\section*{One hopping unit, one ring: interface stress in a cylindrical oxide shell}

\textbf{Student:} For a convex silicon cylinder oxidizing in steam, the Kao calculation with constant viscosity makes the interface stress proportional to the oxide velocity. You say Eyring flow turns that into a logarithm. I would like to see it in something small enough to solve on one line.

\textbf{Lecturer:} Then we need one hopping unit and one ring. First the premises. The oxide fills $a<r<b$, with silicon inside $a$ and a free surface at $b$. It flows as an incompressible, isotropic viscous medium, with no axial motion, no elasticity and no inertia. Stresses are positive in tension and measured from the ambient gas pressure, and surface tension is left out, so $\sigma_{rr}(b)=0$. Incompressibility makes $rv$ independent of $r$, hence
\begin{equation}
v=\frac{c}{r},\qquad \dot\gamma=\frac{v}{r}-\frac{dv}{dr}=\frac{2c}{r^2}.
\label{flow}
\end{equation}
New oxide pushes old oxide outward, so $c>0$. If the oxide leaves the interface with velocity $u_a$, then $c=a u_a$.

\textbf{Student:} And the hopping unit?

\textbf{Lecturer:} It jumps forward or backward over a barrier. A shear stress $\tau$ tilts the barrier, so the two jump rates are $\nu\exp(\pm\tau V_c/2kT)$, where $V_c$ is the activation volume. Each jump contributes a shear strain $\pm\gamma_0$. The net shear rate is
\begin{equation}
\dot\gamma=2\nu\gamma_0\sinh\frac{\tau V_c}{2kT}.
\label{hop}
\end{equation}
At small stress this is $\dot\gamma=\tau/\eta_0$ with $\eta_0=kT/(\nu\gamma_0V_c)$. I eliminate $\nu\gamma_0$ in favour of $\eta_0$, insert $\dot\gamma=2c/r^2$ and invert:
\begin{equation}
\tau=\frac{2kT}{V_c}\,\mathrm{asinh}\,S,\qquad S(r)=\frac{\eta_0cV_c}{kT\,r^2}.
\label{eyring}
\end{equation}
Here $\tau=(\sigma_{\theta\theta}-\sigma_{rr})/2$.

\textbf{Student:} That half worries me. A factor of two could slip in when you go from $\tau$ to the pressure on the silicon.

\textbf{Lecturer:} Let us get the pressure in two ways. Radial equilibrium reads $d\sigma_{rr}/dr=(\sigma_{\theta\theta}-\sigma_{rr})/r=2\tau/r$. Integrating from $a$ to the free surface gives
\begin{equation}
p\equiv-\sigma_{rr}(a)=2\int_a^b\tau\,\frac{dr}{r}.
\label{balance}
\end{equation}
Now use power instead. Per unit length, the interface does work on the oxide at the rate $2\pi a\,v(a)\,p=2\pi cp$. The free surface contributes nothing. The oxide dissipates $\tau\dot\gamma$ per unit volume, which adds up to
\begin{equation}
\int_a^b\tau\,\frac{2c}{r^2}\,2\pi r\,dr=4\pi c\int_a^b\tau\,\frac{dr}{r}.
\end{equation}
Equating the two rates returns \eqref{balance}, factor of two included.

\textbf{Student:} Fine. What is the general statement we are going to compare with?

\textbf{Lecturer:} Since $S\propto r^{-2}$, we have $dS/S=-2\,dr/r$. With $S_a=S(a)$ and $S_b=S(b)$, equation \eqref{balance} becomes
\begin{equation}
p=\frac{2kT}{V_c}\int_{S_b}^{S_a}\mathrm{asinh}\,S\,\frac{dS}{S}.
\label{full}
\end{equation}
Replace $\mathrm{asinh}\,S$ by $S$ for $S\ll1$ and you get the Kao result,
\begin{equation}
p_K=2\eta_0c\left(\frac1{a^2}-\frac1{b^2}\right).
\label{kao}
\end{equation}
Replace it by $\ln 2S$ for $S\gg1$ and you get
\begin{equation}
p_L=\frac{kT}{V_c}\left[\ln^2(2S_a)-\ln^2(2S_b)\right].
\label{log}
\end{equation}

\textbf{Student:} That is still a continuum of rings, each with its own stress.

\textbf{Lecturer:} So keep one. Put a single hopping unit at the geometric mean radius $r_m=\sqrt{ab}$ and assign its shear stress to the whole shell. The flow law then holds at $r_m$, and equilibrium holds everywhere. With $\tau$ constant, \eqref{balance} is elementary:
\begin{equation}
p_1=\frac{4kT}{V_c}\,\ln\frac ba\;\mathrm{asinh}\,S_m,\qquad S_m=\frac{\eta_0cV_c}{kT\,ab}=\sqrt{S_aS_b}.
\label{ring}
\end{equation}
That is the complete solution of the model.

\textbf{Student:} It has one logarithm of the rate, to the first power. Equation \eqref{log} has squares. They cannot be the same law.

\textbf{Lecturer:} Factor the difference of squares. The difference of the two logarithms is $\ln(S_a/S_b)=2\ln(b/a)$, and their sum is $\ln(4S_aS_b)=2\ln(2S_m)$. Therefore
\begin{equation}
p_L=\frac{4kT}{V_c}\,\ln\frac ba\,\ln(2S_m).
\label{same}
\end{equation}
This is \eqref{ring} with $\mathrm{asinh}\,S_m$ replaced by $\ln 2S_m$. With that replacement, the one-ring formula equals the logarithmic law \eqref{log} for any ratio $b/a$.

\textbf{Student:} You picked the geometric mean to make that work. I would have put the ring halfway through the oxide.

\textbf{Lecturer:} Equilibrium picks it. The weight in \eqref{balance} is $dr/r=d\ln r$, and $\ln 2S$ is a straight line in $\ln r$. The average of a straight line is its value at the midpoint, and the midpoint in $\ln r$ is $\sqrt{ab}$. A ring at $\bar r=(a+b)/2$ sits farther out, where $S$ is smaller. Its logarithmic law falls short of \eqref{same} by
\begin{equation}
\Delta=\frac{8kT}{V_c}\,\ln\frac ba\,\ln\frac{\bar r}{r_m}.
\label{miss}
\end{equation}

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} The temperature is 1073.15 K. Everything else is an assumed parameter of a model shell: $a=100$ nm, $b=200$ nm, $u_a=0.01$ nm/s, $V_c=0.3$ nm$^3$ and $\eta_0=20000$ GPa\,s. These give $kT/V_c=49.4$ MPa, $S_a=40.5$, $S_b=10.1$ and $S_m=20.2$. The one-ring pressure is
\begin{equation}
p_1=4\times 49.4\ \mathrm{MPa}\times 0.693\times 3.70=506.90\ \mathrm{MPa},
\end{equation}
where the factors are printed rounded. The integral \eqref{full} gives $p=506.93$ MPa, and the logarithmic law gives $p_L=506.82$ MPa. Your halfway ring would lower the logarithmic law by $\Delta=16.1$ MPa.

\textbf{Student:} One good agreement could be luck. Can you say in advance which number is the largest?

\textbf{Lecturer:} Yes, for every positive $S_b<S_a$:
\begin{equation}
p_L<p_1<p<p_K.
\label{order}
\end{equation}
Take the inequalities from left to right. The first follows from $\mathrm{asinh}\,S=\ln(S+\sqrt{S^2+1})>\ln 2S$. For the second, write $u=\ln S$. Then
\begin{equation}
\frac{d^2}{du^2}\,\mathrm{asinh}\,e^u=\frac{S}{(1+S^2)^{3/2}}>0,
\end{equation}
so the curve is convex in $u$, and its average over the shell exceeds its midpoint value. The third follows from $\mathrm{asinh}\,S<S$.

\textbf{Student:} That orders them, but it does not make them close.

\textbf{Lecturer:} For closeness, use
\begin{equation}
\mathrm{asinh}\,S-\ln 2S=\ln\frac{1+\sqrt{1+S^{-2}}}{2}<\frac{1}{4S^2}.
\end{equation}
Integrating this in \eqref{full} gives
\begin{equation}
0<p-p_L<\frac{kT}{4V_c}\left(\frac1{S_b^2}-\frac1{S_a^2}\right).
\label{bound}
\end{equation}
The right side is 0.113 MPa for our shell. Because $p_1$ lies between $p_L$ and $p$, its error obeys the same bound. As $S_b\to\infty$ at fixed $b/a$, all three pressures merge.

\textbf{Student:} And when the oxide moves slowly? Then $\mathrm{asinh}\,S_m$ cannot be replaced by a logarithm.

\textbf{Lecturer:} Correct, and there the model pays for its single ring. For $S_a\ll1$, equation \eqref{ring} becomes $4\eta_0c\ln(b/a)/(ab)$. Dividing by \eqref{kao} gives
\begin{equation}
\frac{p_1}{p_K}\to\frac{w}{\sinh w},\qquad w=\ln\frac ba.
\label{ratio}
\end{equation}
For our radii this ratio is 0.924. The ring keeps the proportionality to $c$ but misses the Kao prefactor. Here is the same shell at three velocities, with pressures in MPa:
\begin{center}
\begin{tabular}{lccccc}
velocity & $S_m$ & $p_L$ & $p_1$ & $p$ & $p_K$\\
\hline
$u_a$ & 20.2 & $506.82$ & 506.90 & 506.93 & 3000.00\\
$u_a/40$ & 0.506 & $1.69$ & 66.65 & 70.52 & 75.00\\
$u_a/1000$ & 0.0202 & $-439.08$ & 2.77 & 3.00 & 3.00
\end{tabular}
\end{center}

\textbf{Student:} The last row gives a negative $p_L$. The silicon would be pulled outward!

\textbf{Lecturer:} That sign comes from using $\ln 2S$ below $S=1/2$, where it is negative while $\mathrm{asinh}\,S$ is positive. The premise $S\gg1$ has been dropped in that row, so its $p_L$ is no approximation to the stress. The one-ring formula stays positive because it keeps the backward jumps.

Compared with the full integral $p$, the Kao result $p_K$ holds at the slow end of the plot and the logarithmic law $p_L$ at the fast end, while the one-ring pressure $p_1$ stays close to $p$ on this scale throughout. The pressures are drawn against the interface velocity $u_a$, with $a=100$ nm, $b=200$ nm, $T=1073.15$ K, $V_c=0.3$ nm$^3$ and $\eta_0=20000$ GPa\,s held fixed. The vertical line marks $S_m=1/2$, where $p_L$ changes sign.

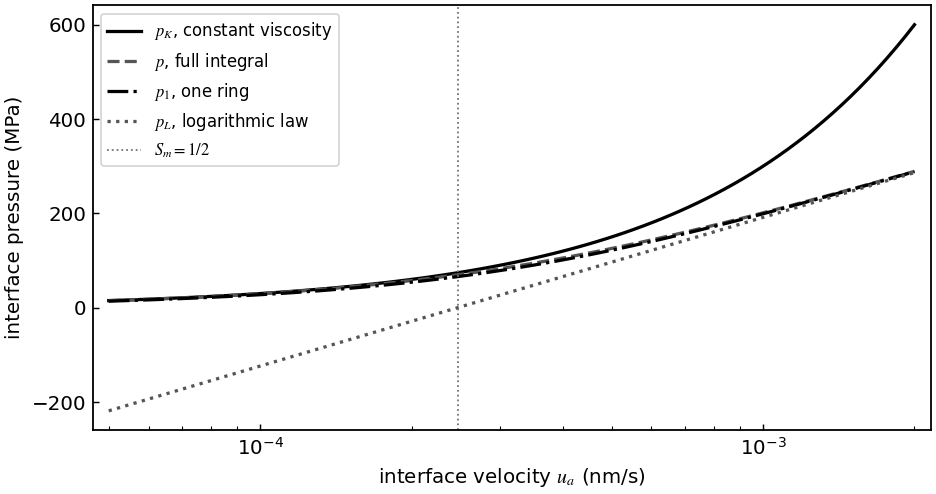

\textbf{Student:} One last objection. A logarithm has no ceiling, so why call this saturation?

\textbf{Lecturer:} Because the gain per doubling of the velocity has a ceiling, although the stress has none. Hold $a$, $b$, $T$, $V_c$ and $\eta_0$ fixed. Changing $\ln c$ shifts both limits of \eqref{full} equally on the $\ln S$ axis, so
\begin{equation}
\frac{dp}{d\ln c}=\frac{2kT}{V_c}\left(\mathrm{asinh}\,S_a-\mathrm{asinh}\,S_b\right)<\frac{4kT}{V_c}\ln\frac ba.
\label{slope}
\end{equation}
The inequality holds because $d\,\mathrm{asinh}\,S/d\ln S=S/\sqrt{1+S^2}<1$. One doubling of the velocity therefore adds less than $(4kT/V_c)\ln(b/a)\ln2$, which is 94.91 MPa here.

\textbf{Student:} And the full integral, if I double $u_a$ from the first row?

\textbf{Lecturer:} It adds 94.83 MPa. The constant-viscosity formula would add another $p_K$, which is 3.00 GPa.

\textbf{Student:} So the ring already contains the ceiling: differentiate \eqref{ring} and the slope is $(4kT/V_c)\ln(b/a)$ times $S_m/\sqrt{1+S_m^2}$.

\textbf{Lecturer:} Yes. The hopping unit supplies the logarithm, and the ring supplies the factor $\ln(b/a)$ that sets the stress gained per doubling.